# Critical mask width between growing windows

An oxide stripe of width $L$ separates two windows in which silicon grows. Adatoms land on the oxide, diffuse, and either desorb or reach a window. The stripe stays free of nuclei, in the model used here, as long as the adatom density stays below a threshold $n_c$ everywhere on it. The critical width $L_c$ is the width at which the peak density equals $n_c$.

## Model and full solution

The premises are:

- The stripe is flat and long, so the density $n$ depends on the coordinate $x$ across it, with $x=0$ at the centre.
- Adatoms arrive at a uniform rate $F$ per area, diffuse with coefficient $D$ and desorb after a mean lifetime $\tau$.
- The windows are perfect sinks: $n(\pm L/2)=0$.
- The state is steady, and no adatoms are lost to nuclei.

The balance of arrival, desorption and diffusion is

$$D\frac{d^2n}{dx^2}-\frac{n}{\tau}+F=0 .$$

With the diffusion length $\lambda=\sqrt{D\tau}$, the solution that vanishes at both edges is

$$n(x)=F\tau\left[1-\frac{\cosh(x/\lambda)}{\cosh(L/2\lambda)}\right].$$

Since $\cosh$ is smallest at zero, the peak lies at the centre:

$$n_p=F\tau\left[1-\frac{1}{\cosh u}\right],\qquad u=\frac{L}{2\lambda}.$$

The peak rises with $L$ and approaches $F\tau$ from below. Define $r=n_c/(F\tau)$. For $0<r<1$, setting $n_p=n_c$ gives

$$L_c=2\lambda\,\operatorname{arccosh}\frac{1}{1-r},$$

and the density stays below threshold for $L<L_c$. For $r\ge 1$ every finite width is safe, because $n_p<F\tau\le n_c$.

## Dimensional analysis

Count adatoms in a unit of their own, next to length and time. This is allowed because the balance is linear in $n$ and $F$. The five quantities $n_p,F,\tau,D,L$ then contain three independent dimensions and form two dimensionless groups:

$$\frac{n_p}{F\tau}=f\!\left(\frac{L}{\sqrt{D\tau}}\right).$$

Replacing $n_p$ by $n_c$ and solving for the width gives $L_c=\sqrt{D\tau}\,g(r)$. Hence $L_c\propto\sqrt D$ at fixed $F$, $\tau$ and $n_c$, whatever the value of $r<1$.

If desorption is dropped, $\tau$ leaves the list. Four quantities remain and form one group, so $n_pD/(FL^2)$ must be a constant. The next section shows that it is $1/8$.

## Peak density at a fixed width

**Small $u$: narrow stripe, large $D$ or large $\tau$.** Expanding the reciprocal hyperbolic cosine gives

$$1-\frac1{\cosh u}=\frac{u^2}{2}-\frac{5u^4}{24}+\dots$$

With $u^2=L^2/(4D\tau)$ this becomes

$$n_p=\frac{FL^2}{8D}\left[1-\frac{5L^2}{48D\tau}+\dots\right].$$

The leading term is free of $\tau$. The reason follows from the fraction of arriving adatoms that desorb, which is the mean of $n/(F\tau)$ over the stripe:

$$p_{des}=1-\frac{\tanh u}{u}=\frac{u^2}{3}+\dots$$

It vanishes as $u\to0$, so the sinks then collect all arriving adatoms.

**Large $u$: wide stripe, small $D$ or small $\tau$.** Here $1/\cosh u\to 2e^{-u}$, so

$$n_p=F\tau\left[1-2e^{-L/(2\sqrt{D\tau})}+\dots\right].$$

The centre is set by arrival and desorption, and the sinks enter through the exponential.

**Crossover.** The two leading forms, $FL^2/(8D)$ and $F\tau$, meet at $u=\sqrt2$. Expressed in each parameter, with the others fixed, this is

$$L_\times=2\sqrt2\,\lambda,\qquad D_\times=\frac{L^2}{8\tau},\qquad \tau_\times=\frac{L^2}{8D}.$$

At this point the full peak density is 0.541 of $F\tau$. The arrival rate has no crossover here, since $n_p\propto F$ at fixed $L$, $D$ and $\tau$.

## Critical width at a fixed threshold

**Small $r$: large $F$, large $\tau$ or small $n_c$.** Let $u_c=L_c/(2\lambda)$. The expansion above gives $r=u_c^2/2-5u_c^4/24+\dots$. Inserting the first estimate $u_c^2=2r$ into the quartic term yields $u_c^2=2r+5r^2/3+\dots$, and the square root is

$$u_c=\sqrt{2r}\left(1+\frac{5r}{12}+\dots\right).$$

In the original parameters,

$$L_c=\sqrt{\frac{8Dn_c}{F}}\left[1+\frac{5n_c}{12F\tau}+\dots\right].$$

The leading term is the quadratic limit. It scales as $F^{-1/2}$, $n_c^{1/2}$ and $\tau^0$.

**$r$ close to 1: $F$ down to $n_c/\tau$, $\tau$ down to $n_c/F$, or $n_c$ up to $F\tau$.** Put $\varepsilon=1-r$. For large $y$, $\operatorname{arccosh}y=\ln(2y)-1/(4y^2)+\dots$, so

$$L_c=2\lambda\left[\ln\frac{2}{\varepsilon}-\frac{\varepsilon^2}{4}+\dots\right].$$

The critical width diverges logarithmically as $\varepsilon\to0$.

The full critical width leaves the square root as $r$ grows and merges with the logarithm towards $r=1$, staying between the two leading forms. All three are plotted as $L_c/(2\lambda)$ against $r$, so the curves hold for any fixed $\lambda$.

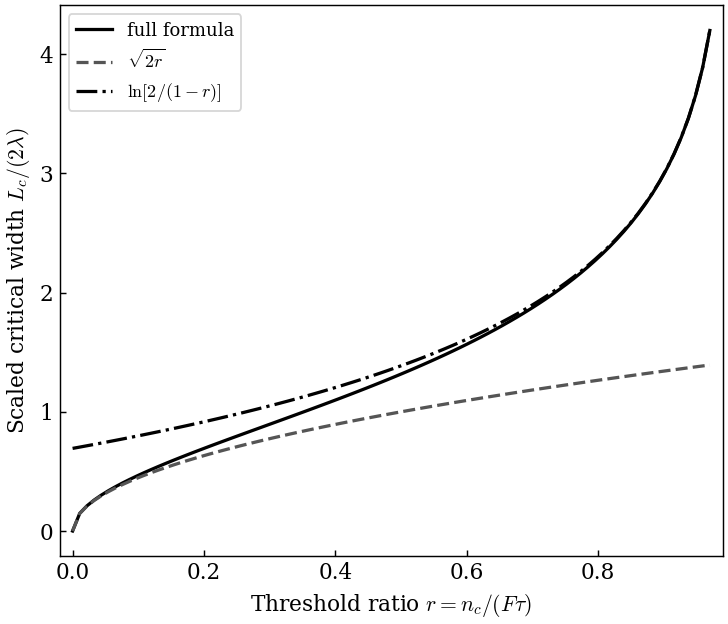

**Crossover.** The leading forms $\sqrt{2r}$ and $\ln[2/(1-r)]$ do not intersect. Their difference is smallest where $2r=(1-r)^2$, that is at $r=2-\sqrt3$, and it still equals 0.273 there. A usable crossover is the point where both miss $u_c$ by the same amount.

The error of the first form, $u_c-\sqrt{2r}$, starts at zero and grows, because

$$\frac{du_c}{dr}=\frac{1}{(1-r)\sqrt{2r-r^2}}>\frac1{\sqrt{2r}} .$$

The error of the second, $\ln(2y)-\operatorname{arccosh}y$ with $y=1/(1-r)$, falls from $\ln2$ to zero, because its slope in $y$ is $1/y-1/\sqrt{y^2-1}<0$. The errors are therefore equal at one value, $r_\times=$ 0.326. Below it the square root is closer, above it the logarithm. In the separate parameters the crossover lies at

$$F_\times=\frac{n_c}{r_\times\tau},\qquad \tau_\times'=\frac{n_c}{r_\times F},\qquad n_{c,\times}=r_\times F\tau .$$

## Numbers for narrow oxide fins

Treat the top of each fin as a flat stripe with a growing window at either edge. The threshold is given as $r=$ 0.05, which lies below $r_\times$. The model needs three assumed parameters: $D=$ 10⁻⁸ cm²/s, $\tau=$ 0.001 s and $F=$ 10¹⁴ cm⁻² s⁻¹. They give $\lambda=$ 31.6 nm and $n_c=$ 5.00 × 10⁹ cm⁻².

| Quantity | Value |
|---|---|
| $L_c$, quadratic limit | 20 nm |
| $L_c$, with leading correction | 20.4 nm |
| $L_c$, full formula | 20.4 nm |
| Density crossover $L_\times$ | 89.4 nm |
| Arrival-rate crossover $F_\times$ at this $n_c$ | 1.53 × 10¹³ cm⁻² s⁻¹ |

The full width exceeds the quadratic one by 2.15 percent. The quadratic limit thus errs on the safe side: a fin of that width has a peak density of 0.0480 $F\tau$, below the threshold. At the full critical width, a fraction 0.0334 of the arriving adatoms desorbs.

Doubling one parameter, with the other three of $F,\tau,D,n_c$ held fixed, tests the scaling:

| Doubled | Quadratic $L_c$ (nm) | Full $L_c$ (nm) |
|---|---|---|
| $F$ | 14.1 | 14.3 |
| $\tau$ | 20 | 20.2 |
| $D$ | 28.3 | 28.9 |
| $n_c$ | 28.3 | 29.5 |

Doubling $\tau$ lowers the full width slightly towards the quadratic value, as the correction $5n_c/(12F\tau)$ requires. In this model a wider safe fin therefore comes from a lower arrival rate, faster diffusion or a higher threshold. A longer adatom lifetime does not provide it.